**Columnar barrier in type A kinetics: notes on the effective diffusivity**

The notes concern one formula:

Deff = [(1 − f)D + f s Dgb] / (1 − f + f s)

Conventions. The columns are square and run along z, from one face of the layer to the other, and the solute moves along z. D is the lattice diffusivity and Dgb the diffusivity in the boundaries, which have width δ. Concentrations are counted per volume: c in the grain, cgb in the boundary. The solute is dilute, so D, Dgb and the segregation factor s = cgb/c at local equilibrium do not depend on concentration. The fraction f is the share of the cross-section that lies in boundaries. The pitch of the columns is d, so the grain interior has side a = d − δ.

**Note 1. On "f is about 2δ/d"**

Problem. A square has four sides. Why is the factor 2 and not 4, and what is f without approximation?

Solution. Each wall is shared by two columns, so a column owns half of each of its four walls, which makes two full walls. For the full expression take one repeating cell of area d². Its grain interior has area a² = (d − δ)², and the rest is boundary:

f = 1 − (1 − δ/d)² = 2δ/d − δ²/d²

The term δ²/d² is the crossing of two walls, which 2δ/d counts twice. For δ ≪ d the first term remains.

**Note 2. On the denominator**

Problem. Boundaries and grains conduct side by side, which suggests a plain sum of the two paths. Where does the denominator 1 − f + f s come from?

Solution. Let the solute be equilibrated across each cross-section, so that c depends on z and t alone and cgb = s c. This is the type A premise. The flux per total area is

J = −[(1 − f)D + f s Dgb] ∂c/∂z

This sum multiplies the gradient of the grain concentration. The solute balance, however, is written for the mean concentration

C = (1 − f)c + f s c = (1 − f + f s)c

Conservation reads ∂C/∂t = −∂J/∂z. Replacing c by C/(1 − f + f s) gives

∂C/∂t = Deff ∂²C/∂z²

with Deff as stated at the top. The denominator converts a grain concentration into a mean concentration.

The formula is easier to read with the share p of all solute atoms that sit in boundaries:

p = f s/(1 − f + f s)
Deff = (1 − p)D + p Dgb

Each diffusivity is weighted by the share of atoms that have it, not by the share of volume. For s = 1 the two shares agree, p = f, and the Hart equation follows:

Deff = (1 − f)D + f Dgb

**Note 3. On "the lattice diffusion length exceeds the grain size"**

Problem. The premise of Note 2 needs grains that keep up with their boundaries. By what time does the mean concentration of a square grain lag behind its edge?

Solution. Let the edge concentration rise at a constant rate q, equally all round the grain, with no gradient along z. After the start has died away, every point of the grain rises at the same rate. Write

c = c_edge(t) − q u(x, y)/D

The diffusion equation then requires ∇²u = −1 inside the square, with u = 0 on its edge. The mean of c trails the edge by q⟨u⟩/D, which is a delay of

τ = ⟨u⟩/D

To find u, let x run from −a/2 to a/2 and y from 0 to a. The parabola y(a − y)/2 satisfies ∇²u = −1 and vanishes at y = 0 and y = a. Its sine series has the coefficients 4a²/(π³n³) for odd n and zero for even n. Subtracting harmonic terms that cancel it at x = ±a/2 gives

u = y(a − y)/2 − Σ (4a²/(π³n³)) sin(nπy/a) cosh(nπx/a)/cosh(nπ/2), n odd

The parabola has the mean a²/12. In each term the sine has the mean 2/(nπ), and the ratio of hyperbolic cosines has the mean 2 tanh(nπ/2)/(nπ). Therefore

τ = κa²/D
κ = 1/12 − (16/π⁵) Σ tanh(nπ/2)/n⁵ = 0.0351, n odd

**Note 4. On what "greatly exceeds" has to mean**

Problem. Let the solute form a wave along z with wavenumber k. How far does its decay rate λ depart from Deff k² when the grains lag slightly?

Solution. Take the boundary network as uniform across the section, with cgb = s c at the grain edge. Let the edge concentration be proportional to cos(kz) exp(−λt), and let the grain concentration be g(x, y) times that, with g = 1 on the edge. In the grain

D(∂²g/∂x² + ∂²g/∂y²) = −μg, μ = λ − Dk²

For small μa²/D the solution is g = 1 + μu/D to first order, with the u of Note 3. Its mean is

⟨g⟩ = 1 + μτ

Now add the balances of grain and boundary. The exchange between them cancels, and division by 1 − f + f s leaves

(1 − p)μ⟨g⟩ + p(λ − Dgb k²) = 0

With ⟨g⟩ = 1 this gives λ = Deff k² and μ = (Deff − D)k². Inserting this μ in the lag term gives the next order:

λ = Deff k²(1 − ε)
ε = (1 − p)(Deff − D)²k²τ/Deff

The lag slows the decay. The expansion requires |Deff − D|k²τ ≪ 1, and this condition has two readings.

• Unbounded layer, Dgb > D. At time t the wave that has fallen by a factor e has Deff k² = 1/t. For it, and for every longer wave, (Deff − D)k²τ is below τ/t = κa²/(Dt). A lattice diffusion length √(Dt) ≫ a makes this small.

• Layer of thickness L. If each face holds a fixed grain concentration, and s times that in the boundary, the longest wave in the approach to the steady state has k = π/L. The condition becomes L² ≫ π²κa²|Deff − D|/D. It restricts the thickness, and waiting longer does not relax it.

**Note 5. On steady flow through a barrier**

Problem. A layer has the grain concentration c₁ at one face and c₂ at the other, with s times these values in the boundaries. Does its steady flux need the type A condition?

Solution. Try a grain concentration that is linear in z and uniform across the section, with s times that value in the boundary. It satisfies both diffusion equations, the equilibrium at every grain edge and the conditions at both faces. It has no sideways gradient, so no exchange has to keep up. Hence

J = P(c₁ − c₂)/L
P = (1 − f)D + f s Dgb = (1 − f + f s)Deff

The steady flux holds for any ratio of L to a and for any lattice diffusivity above zero. The factor P belongs to differences in grain concentration, and Deff to differences in mean concentration. Using P where Deff is meant counts the factor 1 − f + f s twice.

**Note 6. Copper in tungsten, 50 nm columns, 1100 K**

Problem. Model a columnar tungsten barrier with copper as the solute, at a pitch of 50 nm and a temperature of 1100 K. Assumed parameters are a boundary width δ = 0.5 nm, a segregation free energy G = 0.2 eV gained per atom on entering the boundary, and a ratio Dgb/D = 10⁶. Find Deff, and decide whether it describes the filling of a barrier 100 nm thick.

Solution. The numbers below belong to this model, since its transport parameters are assumed and not measured for copper in tungsten.

Step 1, the shares. With equal site densities in grain and boundary, equal chemical potentials of the dilute solute give s = exp(G/(kB T)).

s = 8.25
f = 0.0199
1 − f + f s = 1.14
p = 0.143

The boundaries fill 1.99 % of the volume and hold 14.3 % of the solute.

Step 2, the diffusivity.

Deff = 1.43 × 10⁵ D = 0.143 Dgb

With s = 1 the Hart equation would give 0.0199 Dgb. Segregation raises the effective diffusivity by a factor of 7.21.

Step 3, the thickness. Setting k = π/L and τ = κa²/D in the ε of Note 4 and solving for L gives

L = πa(Deff/D − 1) √[(1 − p)κD/(ε Deff)]

A correction of ε = 1 % is reached at L = 102 μm, and ε falls as 1/L² in thicker layers. For the barrier of 100 nm, the trial value λ = Deff k² leads to μτ = 1.22 × 10⁴. That contradicts the premise μτ ≪ 1 from which the trial value came. Deff therefore does not describe how this barrier fills.

How thick must the layer be before Deff k² gives its decay rate? The plot shows λa²/D at k = π/L, once from the balance of Note 4 with g not expanded and once from λ = Deff k², with the pitch of 50 nm, the temperature of 1100 K and the assumed parameters held fixed. The curves merge in layers of about 102 μm and more, whereas in thin layers the full rate is nearly level and Deff k² far exceeds it at 100 nm.

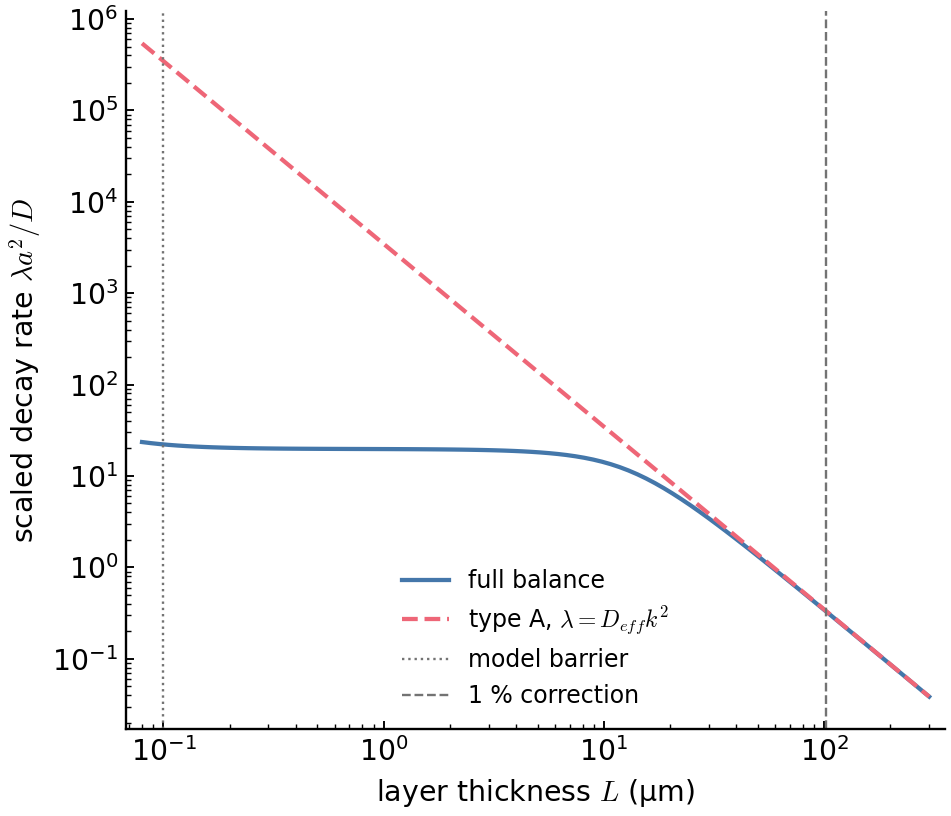

Step 4, the time. In a layer thick enough to keep the profile clear of the far face, the lag must also be short compared with the anneal. For an anneal of 3600 s to last at least 100 τ, the lattice diffusivity must satisfy

D ≥ 100 κa²/t = 2.39 × 10⁻¹⁸ m²/s

Step 5, the thin barrier. Its steady flux follows from Note 5 without the type A condition:

P = 1.64 × 10⁵ D

Under the same face conditions, the model barrier passes 1.64 × 10⁵ times the steady flux of a layer of equal thickness that has the same D and no boundaries.

Answer. Deff = 0.143 Dgb for thick layers that meet the conditions of Steps 3 and 4. For the 100 nm barrier, the steady flux is set by P = (1 − f + f s)Deff, while Deff does not describe the filling.